# Tapered oxide for a uniformly doped field-plated trench

## Problem

A long silicon stripe, the mesa, is doped n-type with a uniform donor density $N$. It has half-width $a$ and stands between two oxide-filled trenches. In each trench a metal plate is connected to the source. The oxide thickness $t_{ox}(y)$ between sidewall and plate may vary with the distance $y$ along the mesa. Find the thickness that makes the field on the centre line uniform, then put in numbers.

**Conventions.** The coordinate $x$ runs across the mesa from its centre line, so the sidewalls are at $x=\pm a$. The thickness $t_{ox}$ is measured along $x$. The potential $\varphi$ is zero on the plates and rises with $y$ towards the drain. $E>0$ is the magnitude of the centre-line field, which points towards the source. The origin $y=0$ is where the straight line $\varphi(0,y)=Ey$ extrapolates to the source potential.

**Premises.** The mesa is fully depleted in the section considered. Nothing varies along the stripe's third direction. The oxide and its interfaces hold no charge, and the plates have no work-function offset. The regions adjoining the two ends of the section supply end potentials that match the solution.

| Quantity | Value |
|---|---|
| Temperature | 300 K |
| Half-width $a$ | 1 µm |
| Donor density $N$ | 1.5 × 10¹⁶ cm⁻³ |
| Centre-line potential at the drain end, $V_D$ | 200 V |
| Position of the drain end, $y=L$ | 15 µm |
| Oxide thickness at the source end of the section, $t_1$ | 100 nm |
| Relative permittivity of silicon | 11.7 (compiled value, Ioffe Institute) |
| Relative permittivity of the model oxide | 3.9 (assumed) |

Find:

1. the law $t_{ox}(y)$;
2. the position $y_1$ where the section starts, and the oxide thickness at the drain end;
3. the field magnitude in the silicon at the sidewall;
4. the drain-end potential that gives a uniform centre-line field if the doping is 5 % above its target and the plates stay as built.

## Solution

### Step 1: the potential in the mesa

The depleted donors give the charge density $qN$, so Poisson's equation reads

$$\frac{\partial^2\varphi}{\partial x^2}+\frac{\partial^2\varphi}{\partial y^2}=-\frac{qN}{\varepsilon_s}.$$

**Pause and predict.** The centre-line potential is to be $Ey$. How much of the donor charge is then balanced by a change of field along $y$?

None of it on the centre line, because the second derivative of $Ey$ is zero. To see what happens off the line, use the mirror symmetry and write $\varphi=c_0(y)+c_1(y)x^2+c_2(y)x^4+\dots$ with $c_0=Ey$. Poisson's equation gives $2c_1=-qN/\varepsilon_s-c_0''=-qN/\varepsilon_s$. This $c_1$ is constant, so $c_2$ and all later coefficients vanish:

$$\varphi_s(x,y)=Ey-\frac{qN x^2}{2\varepsilon_s}.$$

The sidewall therefore lies below the centre line by the same voltage at each $y$:

$$V_m=\frac{qNa^2}{2\varepsilon_s}.$$

### Step 2: the potential in the oxide

**Pause and predict.** Which two quantities does the sidewall hand over to the oxide?

They are the potential, $Ey-V_m$, and the normal displacement, $\varepsilon_s\,(qNa/\varepsilon_s)=qNa$. The second is the donor charge of one half of the mesa per unit sidewall area. The normal field in the oxide at the sidewall is thus

$$E_{ox}=\frac{qNa}{\varepsilon_{ox}}.$$

On the side $x>a$, the function

$$\varphi_{ox}(x,y)=Ey-V_m-E_{ox}(x-a)$$

has both of these boundary values. It is linear in $x$ and $y$, so it also satisfies Laplace's equation.

### Step 3: where the plate must stand

**Pause and predict.** The plate is an equipotential at zero. What shape does the surface $\varphi_{ox}=0$ have?

It is a plane, since $\varphi_{ox}$ is linear. Setting $x-a=t_{ox}$ and $\varphi_{ox}=0$ gives $t_{ox}=(Ey-V_m)/E_{ox}$, or

$$\boxed{t_{ox}(y)=\varepsilon_{ox}\left[\frac{Ey}{qNa}-\frac{a}{2\varepsilon_s}\right]}\qquad\text{where this is positive.}$$

The potentials satisfy the full two-dimensional equations, so the derivation sets no limit on the slope $dt_{ox}/dy=E/E_{ox}$.

The bracket is zero at $y_0=V_m/E$. For $y<y_0$ the sidewall potential would be negative, and $\varphi_{ox}$ falls further with distance from the sidewall. No plate at zero potential can then be placed in the oxide, so the uniform-field section has to start beyond $y_0$.

### Step 4: numbers for the taper

Begin with the quantities that do not depend on $y$:

- Centre-line field: $E=V_D/L$ = 200 V / 15 µm = 13.3 V/µm.
- Donor charge per sidewall area: $qNa$ = 0.00240 C/m².
- Permittivities: $\varepsilon_s$ = 1.04 × 10⁻¹⁰ F/m and $\varepsilon_{ox}$ = 3.45 × 10⁻¹¹ F/m.
- Voltage across half the mesa: $V_m=qNa^2/(2\varepsilon_s)$ = 11.6 V.
- Normal oxide field: $E_{ox}=qNa/\varepsilon_{ox}$ = 69.6 V/µm.

The thickness would reach zero at $y_0=V_m/E$ = 0.870 µm. The section starts where the thickness is $t_1$:

$$y_1=\frac{V_m+E_{ox}t_1}{E}.$$

This gives $y_1$ = **1.39 µm**, where the centre-line potential is 18.6 V.

**Pause and predict.** At the drain end, how is $V_D$ shared between silicon and oxide along a line from the centre to the plate?

The silicon takes $V_m$, as it does at each $y$ in the section. The oxide takes the remaining 188 V, so

$$t_{ox}(L)=\frac{V_D-V_m}{E_{ox}},$$

which is **2.71 µm**. The slope is 0.192, or 192 nm of oxide per µm of mesa.

The coordinate $x$ is varied from the centre line through the oxide into the plate, and the potential is plotted at four positions $y$, with $N$ = 1.5 × 10¹⁶ cm⁻³, $a$ = 1 µm and $E$ = 13.3 V/µm held fixed. Each curve drops by the same $V_m$ in the silicon and then falls with the same slope in the oxide. The higher the centre-line potential, the farther out the curve reaches zero, which is where the plate surface stands.

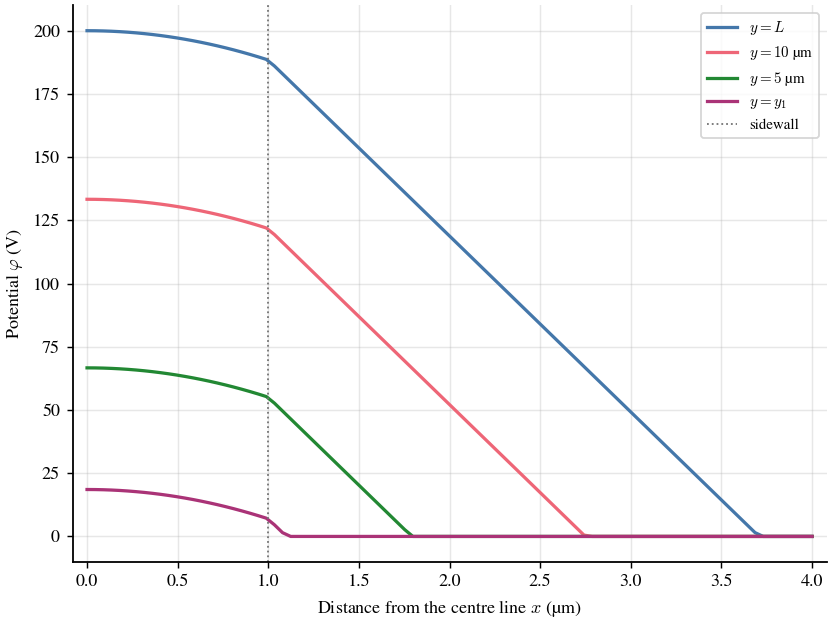

| $y$ (µm) | Centre-line potential (V) | $t_{ox}$ (µm) |
|---|---|---|
| 1.39 | 18.6 | 0.100 |
| 5 | 66.7 | 0.791 |
| 10 | 133 | 1.75 |
| 15 | 200 | 2.71 |

### Step 5: the field at the sidewall

**Pause and predict.** The centre-line field is uniform along $y$. Is the field magnitude also the same across the mesa?

No. The $y$ component is $E$ throughout the mesa, but the $x$ component grows as $qNx/\varepsilon_s$. At the sidewall it is 23.2 V/µm, and the magnitude in the silicon is

$$E_{side}=\sqrt{E^2+\left(\frac{qNa}{\varepsilon_s}\right)^2}.$$

This is **26.8 V/µm**, compared with 13.3 V/µm on the centre line. The sidewall value does not depend on $y$ within the section.

### Step 6: doping above target

Let the donor density be $(1+\delta)N$, with the plates unchanged.

**Pause and predict.** Which centre-line field fits the existing taper?

In the boxed law, $E$ and $N$ enter through the ratio $E/N$ alone. The same plates therefore fit the field $(1+\delta)E$, and the required drain-end potential is

$$V_D'=(1+\delta)V_D.$$

For $\delta$ = 5 % this is **210 V**. The end potentials must scale by the same factor. If the drain end stays at 200 V, the centre-line field cannot be uniform over the section, because a uniform field on these plates requires $V_D'$ there.

## Answers

1. $t_{ox}(y)=\varepsilon_{ox}\left[Ey/(qNa)-a/(2\varepsilon_s)\right]$ where positive.
2. The section starts at $y_1$ = 1.39 µm, and the drain-end oxide is 2.71 µm thick.
3. The field magnitude in the silicon at the sidewall is 26.8 V/µm.
4. The drain-end potential for a uniform field becomes 210 V.

The numerical results belong to the model with the assumed oxide permittivity.